# Additive miscibility window: what if the chains differ in composition?

## Model and uniform-chain result

An additive C with $N_C$ segments, at volume fraction (loading) $\phi$, is mixed with a random A–B copolymer whose chains have $N$ segments. We assume an incompressible lattice, equal segment volumes, random mixing of segments and constant interaction parameters, with $\chi_{AB}>0$.

Chains of class $i$ have A fraction $x_i$ and form a share $w_i$ of the copolymer, so their volume fraction is $\phi_i=(1-\phi)w_i$. The $x_i$ have mean $x$ and variance $\sigma^2$. The Flory–Huggins free energy per site, in units of $k_BT$, is

$$f=\frac{\phi\ln\phi}{N_C}+\sum_i\frac{\phi_i\ln\phi_i}{N}+\chi_{AB}\phi_A\phi_B+\chi_{AC}\phi_A\phi+\chi_{BC}\phi_B\phi,\tag{1}$$

where $\phi_A=\sum_i x_i\phi_i$ and $\phi_B=\sum_i(1-x_i)\phi_i$.

**The assumption examined here is $\sigma=0$.** It enters when we write $\phi_A=x(1-\phi)$ and $\phi_B=(1-x)(1-\phi)$ with the same $x$ in every phase. Apart from a part linear in $\phi$, which leaves phase equilibrium unchanged, the interaction terms then reduce to $\chi_{\rm eff}\,\phi(1-\phi)$, with

$$\chi_{\rm eff}=x\chi_{AC}+(1-x)\chi_{BC}-x(1-x)\chi_{AB}=\chi_m+\chi_{AB}(x-x_m)^2,$$

$$x_m=\frac{\chi_{AB}+\chi_{BC}-\chi_{AC}}{2\chi_{AB}},\qquad \chi_m=\chi_{BC}-\chi_{AB}x_m^2.$$

Mixing at all loadings requires $f$ to be convex in $\phi$, so $\chi_{\rm eff}$ must stay below the spinodal value

$$\chi_s(\phi)=\frac12\left[\frac1{N_C\phi}+\frac1{N(1-\phi)}\right].$$

Its minimum is the critical point,

$$\chi_c=\frac12\left(\frac1{\sqrt N}+\frac1{\sqrt{N_C}}\right)^2,\qquad \phi_c=\frac{\sqrt N}{\sqrt N+\sqrt{N_C}}.$$

If $\chi_{AC}$ and $\chi_{BC}$ both exceed $\chi_c$, neither homopolymer mixes with C at all loadings. For $0<x_m<1$ and $\chi_m<\chi_c$, the copolymer does so between the edges

$$x_\pm=x_m\pm h,\qquad h=\sqrt{(\chi_c-\chi_m)/\chi_{AB}}.$$

## Dropping the assumption

For $\sigma>0$, a region can change its mean composition by exchanging chains with its surroundings. Write a small variation as

$$\delta\phi=u,\qquad \delta\phi_i=w_i\left[-u+v\,\frac{x_i-x}{\sigma^2}\right]+r_i,$$

with $\sum_i r_i=\sum_i x_ir_i=0$. Then $\delta\phi_A=-xu+v$ and $\delta\phi_B=-(1-x)u-v$, so $v$ measures the sorting of chains by composition.

The copolymer entropy term contributes to the second variation of Eq. (1) the amount

$$\sum_i\frac{\delta\phi_i^2}{N\phi_i}=\frac{u^2+v^2/\sigma^2+\sum_i r_i^2/w_i}{N(1-\phi)}.$$

The $r_i$ raise this sum and do not enter the interactions, so the least stable variation has $r_i=0$. With $s=N\sigma^2$, adding the remaining terms gives

$$\delta^2f=2(\chi_s-\chi_{\rm eff})u^2+4\chi_{AB}(x-x_m)uv+\frac{1-k}{s(1-\phi)}v^2,\qquad k=2\chi_{AB}s(1-\phi).$$

We require $2\chi_{AB}s<1$, which makes the neat copolymer stable against sorting and keeps $k<1$ at every loading. Minimising over $v$ gives

$$v=-\frac{k}{1-k}(x-x_m)u.$$

An additive-rich region ($u>0$) therefore collects chains that move its mean composition toward $x_m$, where $\chi_{\rm eff}$ is lowest. Substituting this $v$, the blend is locally stable when

$$\chi_m+\frac{\chi_{AB}(x-x_m)^2}{1-k}<\chi_s(\phi).\tag{2}$$

The spread raises the left side for $x\ne x_m$ and leaves it unchanged at $x_m$. The window in which Eq. (2) holds at all loadings is thus narrower, but it still contains $x_m$. Local stability is necessary for miscibility, so this window is an outer bound on the miscibility window.

## First correction

To first order in $s$, replace $1/(1-k)$ by $1+k$. Because $\chi_s$ is stationary at $\phi_c$, the shift of the least stable loading affects the edges at second order, and we may set $\phi=\phi_c$. The edge condition becomes $(x-x_m)^2(1+k)=h^2$, so the edges move inward by

$$\delta x_\pm=\mp\chi_{AB}(1-\phi_c)\,h\,s(x_\pm).\tag{3}$$

To find $s$, let each segment of a chain be A independently with probability $p$. Let $p$ vary between chains with mean $x$ and variance $\sigma_d^2$, representing drift during synthesis. The law of total variance gives $\sigma^2=\langle p(1-p)\rangle/N+\sigma_d^2$, hence

$$s=x(1-x)+(N-1)\sigma_d^2.$$

Without drift, $s$ is independent of $N$: longer chains differ less, but they also lose proportionally less entropy per segment when sorted. From Eq. (3), the fraction of the width $2h$ that is lost is

$$\Delta=\chi_{AB}(1-\phi_c)\left[x_m(1-x_m)-h^2+(N-1)\sigma_d^2\right].\tag{4}$$

## Size in a model resist

Let A be a fluoroalcohol methacrylate unit, B a fluorine-free methacrylate unit and C a fluorinated additive. All parameters are assumed, so the results are the model's: $N$ = 50, $N_C$ = 10, $\chi_{AB}$ = 1.0, $\chi_{AC}$ = 0.2, $\chi_{BC}$ = 0.4, and $\sigma_d$ either zero or 0.05.

These give $\chi_c$ = 0.105, $\phi_c$ = 0.691, $x_m$ = 0.600 and $\chi_m$ = 0.0400. Even with drift, $2\chi_{AB}s$ is at most 0.745, so the neat copolymer is locally stable. The rows marked Eq. (2) solve that condition numerically at the least stable loading, without expanding in $s$.

| Chains | Method | Lower edge | Upper edge | Width lost (%) |
|---|---|---|---|---|
| Identical | $x_m\pm h$ | 0.346 | 0.854 | 0 |
| Random, no drift | Eqs. (3), (4) | 0.363 | 0.845 | 5.4 |
| Random, no drift | Eq. (2) | 0.366 | 0.843 | 6.1 |
| Random, with drift | Eqs. (3), (4) | 0.373 | 0.835 | 9.2 |
| Random, with drift | Eq. (2) | 0.379 | 0.831 | 11.2 |

The first correction captures 89% of the loss without drift and 82% with it. The fluoroalcohol-poor edge moves farther, because $x(1-x)$ is larger there.

The stability margin, the right side of Eq. (2) minus its left side at the least stable loading, is plotted against $x$ for the parameters above, with $\sigma_d$ = 0.05 for the chains with drift. All three curves reach the same maximum, $\chi_c-\chi_m$ = 0.0647, at $x_m$ = 0.600. Away from $x_m$ the spread in composition lowers the margin, so the zero crossings, which are the edges of the window, move inward, and more so with drift.

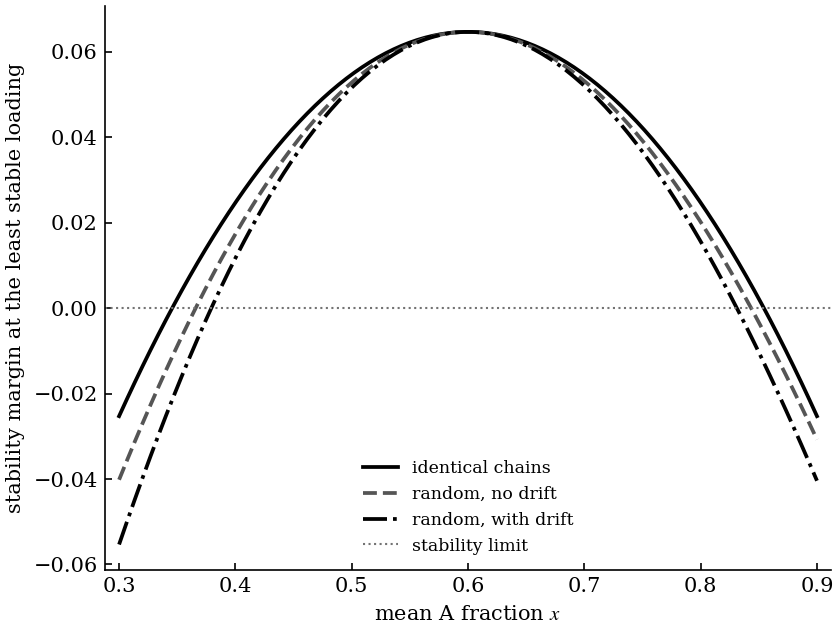

A copolymer with $x$ = 0.35 lies inside the uniform-chain window. Yet even without drift it violates Eq. (2) for loadings between 0.49 and 0.78, where the model blend is unstable to demixing.